X-ray discharge of a floating gate with a field-dependent hole yield

Result

A floating gate holds negative charge behind an oxide of thickness d and permittivity ε. Radiation creates g electron–hole pairs per unit volume and per unit dose in this oxide. The fraction Y = E/(E + E_c) of the holes reaches the gate, where E is the magnitude of the oxide field and E_c is a constant. If this one oxide supplies both the capacitance and the collected holes, a dose D lowers the field from its initial value E_i to the value E that satisfies

E − E_i + E_c ln(E/E_i) = −q g d D/ε.  (1)

The stored charge falls linearly with dose while E ≫ E_c. It falls exponentially once E ≪ E_c, by a factor e for each dose D₀ = εE_c/(q g d). The doses of repeated exposures add.

Conventions and premises

Equations are in SI units. The elementary charge is q > 0, the charge of the floating gate is Q < 0, and ε = ε_r ε₀. The dose D is the energy absorbed per unit mass of the oxide, measured in gray (1 Gy = 1 J/kg). Equation (1) holds under Premises 1 to 4 together with the yield law of Problem 2.

Premise 1. The floating gate and a control gate form a parallel-plate capacitor of area A, filled by the oxide. Both gates are ideal conductors of equal work function, and the control gate is grounded during exposure. Edge fields are omitted, as are the capacitance and the hole supply of any other dielectric.

Premise 2. The dose is uniform in the oxide, whose mass density is ρ. One pair is created per absorbed energy w, whatever the field and the earlier dose.

Premise 3. Each pair either recombines or separates. Separated carriers drift to the electrodes without being trapped and without meeting carriers of other pairs. Their space charge in transit is omitted.

Premise 4. No other process changes Q. The model has no photoemission from the electrodes, no leakage, and no writing between exposures.

Problem 1. The charge balance

Let Y be the probability that a pair separates. Show that g = ρ/w and that

dE/dD = −kY,  with k = q g d/ε.  (2)

Solution. By Gauss's law the field between the plates is uniform and has the magnitude

E = |Q|/(εA).

Since Q is negative, the field points from the control gate to the floating gate. Holes therefore drift to the floating gate, and electrons drift to the control gate, from which they pass to ground.

The oxide has the mass ρAd. A dose increment δD deposits the energy ρAd δD and creates ρAd δD/w pairs. Division by the volume Ad and by δD gives g = ρ/w.

By Premise 3 every separated pair delivers one hole to the floating gate, at whatever depth it was created. The gate charge rises by q for each such pair, so its magnitude changes by

δ|Q| = −q g A d Y δD.

Division by εA gives (2). The area cancels because the number of pairs and the capacitance are both proportional to it. The constant k is the field lost per unit dose when every pair separates.

Problem 2. The yield

Take the following model of a newly created pair. It recombines at a constant rate 1/τ and separates at a rate bE proportional to the field, where b is a constant. The two processes compete independently, and the field is constant during the life of the pair. Show that

Y = E/(E + E_c),  with E_c = 1/(bτ).  (3)

Solution. The probability P that the pair has neither recombined nor separated at the time t obeys dP/dt = −(bE + 1/τ)P, with P = 1 at t = 0. Hence

P(t) = exp[−(bE + 1/τ)t].

The probability of separation between t and t + dt is bE P(t) dt. The integral over all positive times is

Y = bE/(bE + 1/τ),

and division of numerator and denominator by b gives (3). The yield rises monotonically from 0 at zero field toward 1 at high field, and it equals 1/2 at E = E_c. The constants b and τ enter the discharge through the single field E_c.

Problem 3. The dose law

Prove (1). Then introduce the reduced field x = E/E_c, its initial value x_i = E_i/E_c, and the reduced dose s = D/D₀, with D₀ = E_c/k. Show that

x + ln x = x_i + ln x_i − s,  (4)

and that the solution of this equation is

x = W(x_i exp(x_i − s)).  (5)

Here W is the principal branch of the Lambert function, which for z > 0 is the positive root of W exp(W) = z.

Solution. Equations (2) and (3) give

dE/dD = −kE/(E + E_c).

For E > 0 the variables separate:

(1 + E_c/E) dE = −k dD.

Integration from E_i at zero dose to E at the dose D yields

E − E_i + E_c ln(E/E_i) = −kD,

which is (1), since k = q g d/ε. Division by E_c gives (4), with D₀ = E_c/k = εE_c/(q g d).

The function x + ln x increases strictly from −∞ to +∞ as x runs over the positive numbers. Equation (4) therefore has one positive root for each dose. This root decreases with dose and tends to zero as s tends to infinity. The gate thus keeps a negative charge at every finite dose and approaches neutrality without changing sign.

Taking the exponential of (4) gives

x exp(x) = x_i exp(x_i − s),

and the definition of W turns this into (5). Since |Q| is proportional to E, the fraction of the charge that remains is x/x_i.

Problem 4. From linear to exponential discharge

Prove the following three statements.

(a) As long as E ≥ mE_c, for a positive number m, the loss of field lies between two straight lines:

[m/(m + 1)] kD ≤ E_i − E ≤ kD.  (6)

(b) At every dose,

E = E_t exp(−E/E_c),  with E_t = E_i exp[−(D − E_i/k)/D₀].  (7)

The field therefore lies below the pure exponential E_t by a fraction smaller than E/E_c.

(c) If E_i > E_c, the field passes through E_c at the crossover dose

D_x = D₀(x_i − 1 + ln x_i).  (8)

There the slope of E is half its high-field limit, and the slope of ln E is half its low-field limit.

Solution. (a) The field decreases monotonically, so it has been at least mE_c throughout the exposure. By (3) the yield has stayed between m/(m + 1) and 1. Integration of (2) with these two bounds gives (6). For large m the two lines close up, and the discharge is linear with the slope −k. In this stage the supply of pairs sets the rate, and equal doses remove nearly equal charges.

(b) The exponential form of (4) can be written as

x = x_i exp(x_i − s) exp(−x).

Because x_i D₀ = E_i/k, the exponent x_i − s equals −(D − E_i/k)/D₀, and multiplication by E_c gives (7). The inequality 1 − exp(−x) < x for x > 0 gives the stated bound. For E ≪ E_c the discharge is thus exponential with the decay dose D₀. The exponential is displaced along the dose axis by E_i/k, which is the dose that would empty the gate at unit yield.

(c) Setting x = 1 in (4) gives (8). Equations (2) and (3) give the two slopes

dE/dD = −kY  and  d(ln E)/dD = −(1 − Y)/D₀.

The first tends to −k at high field and the second to −1/D₀ at low field. At E = E_c the yield is 1/2, so each has half its limiting value. A gate that starts with E_i ≤ E_c has a yield of at most 1/2 from the outset and does not pass through the stage of slope near −k.

Problem 5. Repeated exposures

Show that the field after a series of exposures depends on their summed dose, and not on their order, their dose rates or the pauses between them. For n equal exposures of dose D₁ show that

x_n = W(x_i exp(x_i − nD₁/D₀)).  (9)

Show also that each of these exposures removes less charge than the one before, but a larger fraction of the charge still present.

Solution. Time does not appear in (2), and by Premise 4 the charge is constant during a pause. Each exposure therefore starts from the field that the preceding one left. By (4), an exposure lowers the quantity x + ln x by its own dose divided by D₀, whatever the starting field. These decrements add, so (4) and (5) hold with the summed dose. For equal exposures this is (9).

Let a prime denote the derivative with respect to s. Differentiation of (4) gives x′ = −x/(1 + x) and (ln x)′ = −1/(1 + x). A second differentiation gives

x″ = x/(1 + x)³ > 0  and  (ln x)″ = −x/(1 + x)³ < 0.

The curve x(s) is convex, so its drop over an interval of fixed length shrinks as the interval moves to higher dose. The charge removed per exposure therefore decreases. By (6) the field removed in one exposure is at most kD₁.

The curve ln x(s) is concave, so its drop over the same interval grows. The fraction removed per exposure therefore increases. Since (ln x)′ tends to −1, this fraction approaches 1 − exp(−D₁/D₀) from below.

Problem 6. Threshold shift and failure dose

The floating gate controls a transistor that turns on at a fixed floating-gate potential when its other terminals are held at fixed voltages. Let U be the threshold voltage at the control gate, measured from that of the uncharged cell. Show that

U = |Q|/C₁ = Ed,  with C₁ = εA/d.  (10)

A cell is written to U_i and is taken to read correctly while U ≥ U_f, where 0 < U_f < U_i. Show that it reaches this limit at the dose

D_f = [ε/(q g d²)] [U_i − U_f + E_c d ln(U_i/U_f)].  (11)

With x_f = U_f/(E_c d), show further that

D₀(1 + 1/x_i)(x_i − x_f) < D_f < D₀(1 + x_i) ln(x_i/x_f).  (12)

Solution. Let V_G be the control-gate voltage during reading and C_T the total capacitance of the floating gate. The floating-gate potential is (C₁V_G + Q)/C_T plus a constant set by the other terminals. To reach the same potential as in the uncharged cell, V_G must be raised by −Q/C₁. Thus U = |Q|/C₁, whatever the value of C_T. Under Premise 1, |Q| = εAE, and U = Ed follows.

Inserting E_i = U_i/d and E = U_f/d in (1) and solving for the dose gives (11). Its first term is the failure dose at unit yield and varies as 1/d² at fixed voltages. Its logarithmic term is the additional dose due to recombination and varies as 1/d. At fixed voltages a thicker oxide therefore fails at a lower dose.

For the bounds, write the separated equation of Problem 3 as

D_f = D₀ ∫ (1 + 1/x) dx,

with x running from x_f to x_i. Inside this interval the integrand exceeds 1 + 1/x_i. Written as (1 + x)/x, it is seen to be smaller than (1 + x_i)/x. Integration of these two bounds gives (12).

The lower bound is the dose at which the initial tangent of x(s) reaches x_f. The upper bound is the dose at which the initial tangent of ln x(s) reaches ln x_f. A linear extrapolation of the initial loss therefore underestimates the failure dose, and an exponential extrapolation overestimates it.

Problem 7. When one oxide dominates

Relax Premise 1 by adding a tunnel oxide between the floating gate and a grounded substrate, treated as a conductor of the same work function. This oxide has the area aA and the thickness θd, with θ ≤ 1. It is of the same material, receives the same dose and obeys Premises 2 and 3. Its capacitance is C₂ = κC₁, with κ = a/θ. Show that, for the same U_i and U_f, the failure dose D_f2 of this cell obeys

D_f/(1 + a) < D_f2 < (1 + κ)D_f.  (13)

Solution. The relation U = |Q|/C₁ still holds. Keep x = U/(E_c d) as the measure of stored charge. During exposure the floating-gate potential has the magnitude |Q|/(C₁ + C₂) = U/(1 + κ). The field is then E_c x/(1 + κ) in the control oxide and E_c x/(θ + a) in the tunnel oxide, and both fields drive holes to the floating gate. By (3) the two yields are

x/(x + 1 + κ)  and  x/(x + θ + a).

The volume of the tunnel oxide is aθ times that of the control oxide. Weight the two yields by the volumes, add them, and divide by the single-oxide yield x/(x + 1). At equal stored charge, the charge lost per unit dose is found to be multiplied by

r(x) = (x + 1)/(x + 1 + κ) + aθ(x + 1)/(x + θ + a).

The failure dose becomes

D_f2 = D₀ ∫ (1 + 1/x) dx/r(x),  (14)

again with x running from x_f to x_i.

The first term of r lies between 1/(1 + κ) and 1. The second is positive, and it is smaller than a because θ(x + 1) < x + θ + a. Hence 1/(1 + κ) < r < 1 + a, and insertion in (14) gives (13). Since a ≤ κ, the relative change of the failure dose is smaller than the capacitance ratio κ. One oxide dominates in this sense when κ ≪ 1.

Problem 8. An EEPROM under repeated solder-joint radiography

An EEPROM sits on a circuit board whose solder joints are radiographed repeatedly, with all terminals of the memory grounded. Each inspection lasts 120 s, and the dose rate in the cell oxide is 0.5 Gy/s.

Treat a model cell with these assumed parameters: d = 20 nm, square plates of side 1000 nm, ε_r = 4, ρ = 2200 kg/m³, w = 18 eV, E_c = 1 MV/cm, U_i = 4 V and U_f = 1 V. All results below are those of this model cell.

(a) Find the constants of the discharge.
(b) Follow the threshold shift through the inspections.
(c) Find how many inspections the stored bit survives.
(d) Repeat (c) with a tunnel oxide of assumed ratios a = 0.05 and θ = 0.5.
(e) For the single-oxide cell, find the longest exposure per inspection for which 20 inspections leave at least the fraction 0.9 of U_i.

Solution. (a) One inspection delivers D₁ = 60 Gy. The generation constant is g = ρ/w = 7.63 × 10¹⁴ pairs per cm³ and per Gy. The written cell holds C₁U_i/q = 4.42 × 10⁴ excess electrons, and one inspection creates gAdD₁ = 915 pairs in its oxide.

The initial field is E_i = U_i/d = 2 MV/cm. Thus x_i = 2, and the initial yield is 0.667. At unit yield the threshold would fall by kd = 1.38 mV per Gy. The decay dose is D₀ = E_c/k = 1449 Gy.

(b) Equations (9) and (10) give U = E_c d x_n after n inspections. The last two columns give the loss that the next inspection causes, in millivolts and as a percentage of the shift then present.

n | U (V) | Y | next loss (mV) | next loss (%)
0 | 4.00 | 0.667 | 55.1 | 1.38
20 | 2.95 | 0.596 | 49.2 | 1.67
40 | 2.04 | 0.505 | 41.6 | 2.04
80 | 0.742 | 0.271 | 22.2 | 2.99
150 | 0.0576 | 0.0280 | 2.27 | 3.95

The loss in millivolts decreases and stays below the unit-yield value kdD₁ = 82.8 mV. The percentage increases toward the limit of the exponential stage, 1 − exp(−D₁/D₀) = 4.06 %. By (8) the crossover lies at D_x = 2453 Gy. It is passed during inspection number 41, at U = E_c d = 2 V.

(c) Equation (11) gives D_f = 4182 Gy. Of this dose, 2173 Gy comes from the unit-yield term and 2009 Gy from the logarithmic term. The limit is reached after the crossover, when the yield has fallen to 0.333.

The number of inspections survived is the integer part of D_f/D₁ = 69.7, which is 69. These inspections leave U = 1.019 V. The next one leaves 0.9917 V, which is below U_f.

The bounds (12), divided by D₁, are 54.3 inspections for the linear extrapolation of the initial loss and 100.4 inspections for the exponential one.

The plot below shows the threshold shift U = E_c d x from (5) against dose for the model cell, with U_i = 4 V, x_i = 2 and D₀ = 1449 Gy, together with the linear extrapolation of the initial loss, cut off at zero, and the exponential one. The full curve runs between the two and reaches U_f at D_f = 4182 Gy, beyond the crossover D_x. The linear extrapolation reaches this limit too early, at 3260 Gy, and the exponential one too late, at 6026 Gy.

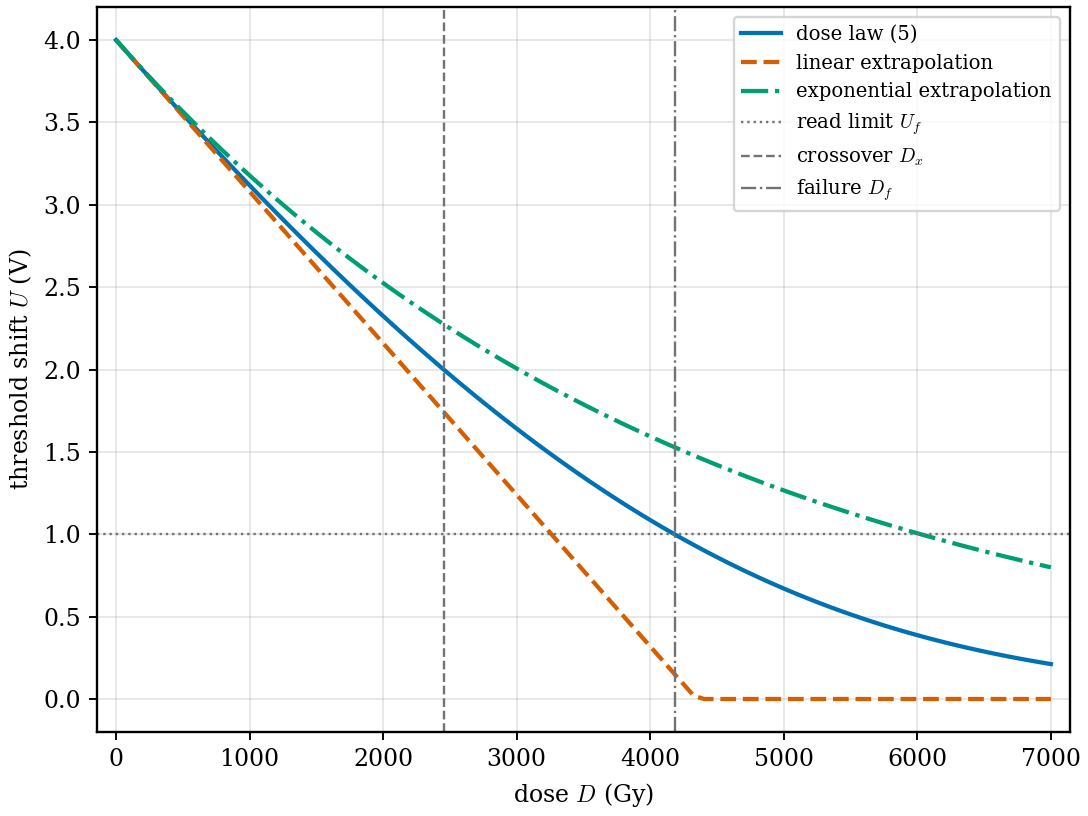

(d) The capacitance ratio is κ = 0.10. By (13) the failure dose lies between 3983 Gy and 4600 Gy. Numerical integration of (14) gives D_f2 = 4240 Gy, which is 1.4 % above the single-oxide value. The bit then survives 70 inspections.

(e) Equation (11), with U_f replaced by the required shift of 3.60 V, gives a dose budget of 442 Gy. At the original exposure this budget allows 7 inspections. By Problem 5 the doses add, so the budget can be divided equally among 20 inspections of 22.1 Gy each. At the given dose rate, each inspection may last at most 44.2 s.